# The R factor of a wrong structure: limits and scaling

## Premises and dimensionless groups

**Student:** My trial model of naphthalene in $P2_1/a$ has every atom in the wrong place. Why should its $R$ factor settle at a definite number?

**Lecturer:** Because observed and calculated amplitudes are then independent draws from one distribution. We take error-free observations and define

$$R=\frac{\sum\big||F_o|-|F_c|\big|}{\sum|F_o|}.$$

In each thin shell of lattice-plane spacing $d$ we assume many reflections and replace the sums by averages $\langle\cdots\rangle$ over atomic positions, taken independent and uniform in the cell. Our assumed model has two $\mathrm{C_{10}H_8}$ molecules per cell on inversion centres, with hydrogen omitted and no bond constraints. That leaves $n=$ 5 equal carbon atoms in the asymmetric unit, each with a real scattering factor $f$. All numbers for naphthalene below belong to this model.

With $b$ as the unique axis, an atom at $(x,y,z)$ has a glide mate at $(\tfrac12+x,\tfrac12-y,z)$, and both have inversion mates. We treat general reflections $hkl$, with $k\ne0$ and $h,l$ not both zero. The phases $\theta=2\pi(hx+ky+lz)$ and $\theta'=2\pi(hx-ky+lz)+\pi(h+k)$ are then independent and uniform modulo $2\pi$. Hence $\langle F^2\rangle=4nf^2$, and the normalized structure factor is

$$E=\frac{F}{2f\sqrt n}=\frac1{\sqrt n}\sum_{j=1}^n(\cos\theta_j+\cos\theta_j').\tag{1}$$

For $n\to\infty$ the central limit theorem makes $E$ a real Gaussian of unit variance: the centric case. In $P1$, $E$ is instead a sum of complex phase factors and becomes a circular complex Gaussian: the acentric case. The modulus $X=|E|$ follows the Wilson distributions

$$p_{\rm cen}=\sqrt{2/\pi}\,e^{-X^2/2},\qquad p_{\rm ac}=2Xe^{-X^2},$$

with means $\sqrt{2/\pi}$ and $\sqrt\pi/2$.

**Student:** But $R$ should still depend on how strongly carbon scatters.

**Lecturer:** $F$ carries the dimension of $f$, and a common factor cancels from the ratio. Three dimensionless parameters remain in a shell. One is $n$. Another is $\kappa$, the ratio of the rms calculated amplitude to the rms observed one, so that

$$R=\frac{\big\langle\big||E_o|-\kappa|E_c|\big|\big\rangle}{\langle|E_o|\rangle}.$$

For the third, displace each independent atom from its true position by a Gaussian error of standard deviation $\sigma$ per Cartesian component, keeping the symmetry. Each phase then acquires a Gaussian error of standard deviation

$$u=2\pi\sigma/d.$$

As $u\to\infty$ the trial phases become independent of the true ones, which is our definition of a wrong structure. The Wilson limits belong to $\kappa=1$, $n\to\infty$, $u\to\infty$.

## The two limits

**Student:** The nested absolute values seem to force a double integral.

**Lecturer:** For real $A_1,A_2$ the sum $|A_1+A_2|+|A_1-A_2|$ is twice the larger modulus, so

$$\big||A_1|-|A_2|\big|=|A_1+A_2|+|A_1-A_2|-|A_1|-|A_2|.\tag{2}$$

Put $A_1=E_o$ and $A_2=\kappa E_c$, jointly Gaussian with correlation $\rho=\langle E_oE_c\rangle$. Each term on the right is the modulus of a zero-mean Gaussian, whose mean is $\sqrt{2/\pi}$ times the standard deviation. Therefore

$$R_{\rm cen}=\sqrt{1+\kappa^2+2\kappa\rho}+\sqrt{1+\kappa^2-2\kappa\rho}-1-\kappa.\tag{3}$$

**Student:** That identity needs real numbers, so it misses the acentric case.

**Lecturer:** There we write $X=|E_o|$, $Y=|E_c|$ and use $|X-\kappa Y|=X+\kappa Y-2\min(X,\kappa Y)$. For independent draws the minimum exceeds $t$ with probability $e^{-t^2}e^{-t^2/\kappa^2}$. Integrating this over $t\ge0$ gives its mean, $(\sqrt\pi/2)\,\kappa/\sqrt{1+\kappa^2}$, and so

$$R_{\rm ac}=1+\kappa-\frac{2\kappa}{\sqrt{1+\kappa^2}}\qquad(\rho=0).\tag{4}$$

At $\kappa=1$ and $\rho=0$ we obtain the Wilson limits

$$\boxed{R_{\rm cen}=2\sqrt2-2,\qquad R_{\rm ac}=2-\sqrt2}$$

or 0.828 and 0.586, in the ratio $\sqrt2$. Your space group takes the centric value, which we call $R_\infty$.

## The scale factor

**Student:** Those cannot be upper bounds. Setting $\kappa=0$ gives $R=1$.

**Lecturer:** They are the values at equal scale, which for a wrong model is the condition $\sum|F_c|=\sum|F_o|$. Expanding (3) and (4) at $\rho=0$ gives both extremes:

| | $\kappa\ll1$ | $\kappa\gg1$ |
|---|---|---|
| centric | $1-\kappa+\kappa^2$ | $\kappa-1+\kappa^{-1}$ |
| acentric | $1-\kappa+\kappa^3$ | $\kappa-1+\kappa^{-2}$ |

The asymptotes $1-\kappa$ and $\kappa-1$ meet at $\kappa=1$, the crossover. At small $\kappa$ the excess over $1-\kappa$ comes from reflections with $X<\kappa Y$. Each contributes an amount of order $\kappa$, and their fraction is of order $\kappa$ for $p_{\rm cen}$ and $\kappa^2$ for $p_{\rm ac}$. This accounts for the different powers.

**Student:** Then I can lower $R$ without moving an atom.

**Lecturer:** You can. The slopes are $2\kappa/\sqrt{1+\kappa^2}-1$ and $1-2(1+\kappa^2)^{-3/2}$, and both increase through zero. The centric minimum lies at $\kappa=1/\sqrt3$, with $R=\sqrt3-1=$ 0.732. The acentric minimum lies at $\kappa=\sqrt{2^{2/3}-1}=$ 0.766, with $R=$ 0.550. Both are reached with no correlation between model and structure.

## The number of atoms

**Student:** You sent $n$ to infinity, yet my asymmetric unit holds 5 atoms.

**Lecturer:** Then keep $n$ finite, with $\kappa=1$ and a wrong model, and let $m_n=\langle|E|\rangle$. Identity (2) needs no Gaussian. Each cosine in (1) is symmetrically distributed, so $E_o\pm E_c$ is distributed as $\sqrt2$ times the $E$ of $2n$ atoms. Thus

$$R_n=2\sqrt2\,\frac{m_{2n}}{m_n}-2.\tag{5}$$

With $J_0$ and $J_1$ the Bessel functions, the characteristic function of (1) is $\varphi(t)=J_0(t/\sqrt n)^{2n}$. Average the identity $|E|=(2/\pi)\int_0^\infty(1-\cos tE)\,t^{-2}dt$ and integrate by parts:

$$m_n=\frac2\pi\int_0^\infty\frac{1-\varphi(t)}{t^2}\,dt=\frac{4\sqrt n}{\pi}\int_0^\infty J_0(v)^{2n-1}J_1(v)\,\frac{dv}{v}.\tag{6}$$

For large $n$, the series $\ln J_0(v)=-v^2/4-v^4/64-\cdots$ gives $\varphi\simeq e^{-t^2/2}\,[1-t^4/(32n)]$. Then $m_n\simeq\sqrt{2/\pi}\,[1+1/(32n)]$, and

$$R_n=R_\infty-\frac{\sqrt2}{32\,n}+O(n^{-2}).\tag{7}$$

The correction would equal the leading term at $n=$ 0.0533, so this crossover lies below one atom.

**Student:** An expansion in $1/n$ proves nothing about $n=1$.

**Lecturer:** At that end, $E$ is twice a product of two independent cosines, so $m_1=2(2/\pi)^2=8/\pi^2$. The other means follow from (6) by quadrature:

| $n$ | $R_n$ from (5) | expansion (7) |
|---|---|---|
| 1 | 0.8260 | 0.7842 |
| 2 | 0.8088 | 0.8063 |
| 5 | 0.8194 | 0.8196 |

The expansion misses the rise at $n=1$, but all three values from (5) lie within 3 percent of $R_\infty$. For the naphthalene model the shortfall is 0.0090.

## The coordinate error

**Student:** My atoms might be slightly wrong. How far must they move before $R$ reaches the plateau?

**Lecturer:** Return to $n\to\infty$ and $\kappa=1$. A phase error $\delta$ multiplies the correlation of each cosine in (1) by $\langle\cos\delta\rangle$, so $\rho=e^{-u^2/2}$. Squaring the sum of the two roots in (3) gives $4+4\sqrt{1-\rho^2}$, hence

$$R_{\rm cen}(u)=2\sqrt{1+\sqrt{1-e^{-u^2}}}-2,\tag{8}$$

which rises monotonically from 0 to $R_\infty$. For small $u$ the inner root is $u+O(u^3)$, and for large $u$ it is approximately $1-\tfrac12e^{-u^2}$. The two regimes are

$$R_{\rm cen}\simeq u-\frac{u^2}{4}\quad(u\ll1),\qquad R_{\rm cen}\simeq R_\infty-\frac{\sqrt2}{4}\,e^{-u^2}\quad(u\gg1).$$

We define the crossover as the point where the initial tangent meets the plateau. This is $u=R_\infty$, or $\sigma/d=(\sqrt2-1)/\pi=$ 0.132, where (8) gives $R=$ 0.611. Inverting (8),

$$u^2=-\ln\!\left[1-\left(R+R^2/4\right)^2\right],$$

so a fraction 0.95 of the plateau is reached at $\sigma/d=$ 0.235.

**Student:** Then a shell with $R$ well below $R_\infty$ shows that the model is partly right.

**Lecturer:** It does at $\kappa=1$. Equation (3) gives $\sqrt3-1$ both for $\kappa=1$, $\rho=\tfrac12$ and for $\kappa=1/\sqrt3$, $\rho=0$. A half-correlated model and a rescaled wrong one share the same $R$, so the scale must be stated with it.

**Student:** Does the centric-to-acentric ratio stay at $\sqrt2$ along the way?

**Lecturer:** No. For small $u$, the acentric difference $E_c-E_o$ has mean square $2(1-\rho)\simeq u^2$. Half of that lies along $E_o$ and changes the modulus at first order. The mean absolute change is therefore $u/\sqrt\pi$, giving $R_{\rm ac}\simeq2u/\pi$ and a ratio of $\pi/2$.

For large $u$, integrate the joint complex Gaussian over both phases. With $I_0$ the modified Bessel function,

$$p(X,Y)=\frac{4XY}{1-\rho^2}\exp\!\left(-\frac{X^2+Y^2}{1-\rho^2}\right)I_0\!\left(\frac{2\rho XY}{1-\rho^2}\right).$$

To order $\rho^2$ this is $p_{\rm ac}(X)\,p_{\rm ac}(Y)\,[1+\rho^2(1-X^2)(1-Y^2)]$. Both moduli then exceed $t$ with probability $e^{-2t^2}(1+\rho^2t^4)$, and the argument that led to (4) yields

$$R_{\rm ac}\simeq2-\sqrt2-\frac{3\sqrt2}{16}\,e^{-u^2}.$$

The acentric tangent meets its plateau at $u=\pi(2-\sqrt2)/2=$ 0.920.

## The whole data set

**Student:** I quote one $R$ for all shells together, and $u$ differs from shell to shell.

**Lecturer:** Put $s=1/d$ and treat the general reflections as a continuum, with a number proportional to $s^2ds$ per shell, out to $d_{\min}=$ 0.8 Å. Let observed and calculated amplitudes share the envelope $w=e^{-Bs^2/4}$, with an assumed $B=$ 10 Å² covering the whole fall-off of $f$. Each shell enters with its share of $\sum|F_o|$:

$$R_{\rm tot}=\frac1W\int_0^{1/d_{\min}}s^2w\,R_{\rm cen}(2\pi\sigma s)\,ds,\qquad W=\int_0^{1/d_{\min}}s^2w\,ds.\tag{9}$$

The three lengths $\sigma$, $d_{\min}$ and $\sqrt B$ form two groups, $\sigma/d_{\min}$ and $\beta=B/(4d_{\min}^2)$. For a wrong model $R_{\rm cen}$ is constant, and the envelope cancels.

Let a bar denote the average with weight $s^2w$. For $2\pi\sigma\ll d_{\min}$ the small-$u$ expansion gives

$$R_{\rm tot}\simeq2\pi\sigma\,\bar s-\pi^2\sigma^2\,\overline{s^2},\tag{10}$$

so the crossover lies at $\sigma_\times=R_\infty/(2\pi\bar s)$.

**Student:** Then extending the resolution should push $\sigma_\times$ as low as I like.

**Lecturer:** The envelope prevents that. For small $\beta$ we expand $w$ in both integrals of $\bar s$. For large $\beta$ we extend them to infinity, and the cutoff removes a fraction $(1+\beta)e^{-\beta}$ of the numerator and a fraction of order $\sqrt\beta\,e^{-\beta}$ of the denominator. To leading correction,

$$\bar s\simeq\frac{3}{4d_{\min}}\left(1-\frac\beta{15}\right)\quad(\beta\ll1),\qquad \bar s\simeq\frac{4}{\sqrt{\pi B}}\left(1-\beta e^{-\beta}\right)\quad(\beta\gg1).$$

The leading terms cross at $\beta=64/(9\pi)=$ 2.26. Our model has $\beta=$ 3.91, on the side governed by the envelope. Quadrature gives $\bar s=$ 0.677 Å⁻¹ and $\sigma_\times=$ 0.195 Å. Unlimited resolution would lower $\sigma_\times$ to 0.185 Å.

**Student:** At least the final approach to the plateau must be Gaussian in $\sigma$, as it is in every shell.

**Lecturer:** It is a power law, because in the continuum the shells with $s\lesssim1/(2\pi\sigma)$ stay correlated at any $\sigma$. Change the variable in (9) to $u$. When $2\pi\sigma$ is much larger than both $d_{\min}$ and $\sqrt B$, we may set $w=1$ in the deficit and extend its integral to infinity:

$$R_{\rm tot}\simeq R_\infty-\frac{C}{(2\pi\sigma)^3W},\qquad C=\int_0^\infty u^2\,[R_\infty-R_{\rm cen}(u)]\,du.\tag{11}$$

The constant is $C=$ 0.184. The exponent 3 is the dimension of reciprocal space, since the correlated reflections fill a sphere of radius proportional to $1/\sigma$. With our envelope and cutoff, at $\kappa=1$ and $n\to\infty$:

| $\sigma$ (Å) | integral (9) | small $\sigma$, (10) | large $\sigma$, (11) |
|---|---|---|---|
| 0.02 | 0.083 | 0.083 | – |
| 0.1 | 0.363 | 0.374 | – |
| 0.2 | 0.587 | 0.643 | – |
| 0.5 | 0.787 | – | 0.773 |
| 1 | 0.822 | – | 0.821 |

Well below $\sigma_\times$, $R_{\rm tot}$ is proportional to the coordinate error. Well above it, doubling the error from 0.5 Å to 1 Å adds 0.035 to $R_{\rm tot}$, and any further displacement can add at most another 0.0064 before the Wilson limit of 0.828 is reached.

The integral (9) is compared with its two limiting forms as a function of $\sigma$, for $B=$ 10 Å², $d_{\min}=$ 0.8 Å, $\kappa=1$ and $n\to\infty$. The expansion (10) follows the initial rise but already lies too high at the crossover $\sigma_\times=$ 0.195 Å, and it later turns over. The power law (11), drawn as zero where it is negative, joins the integral only well above $\sigma_\times$, where both approach $R_\infty$ from below.

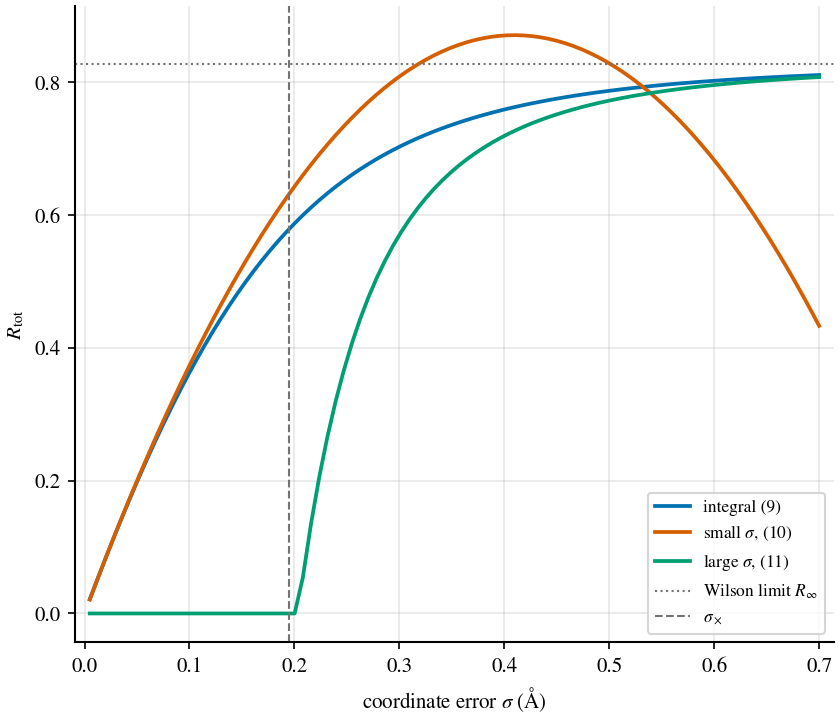

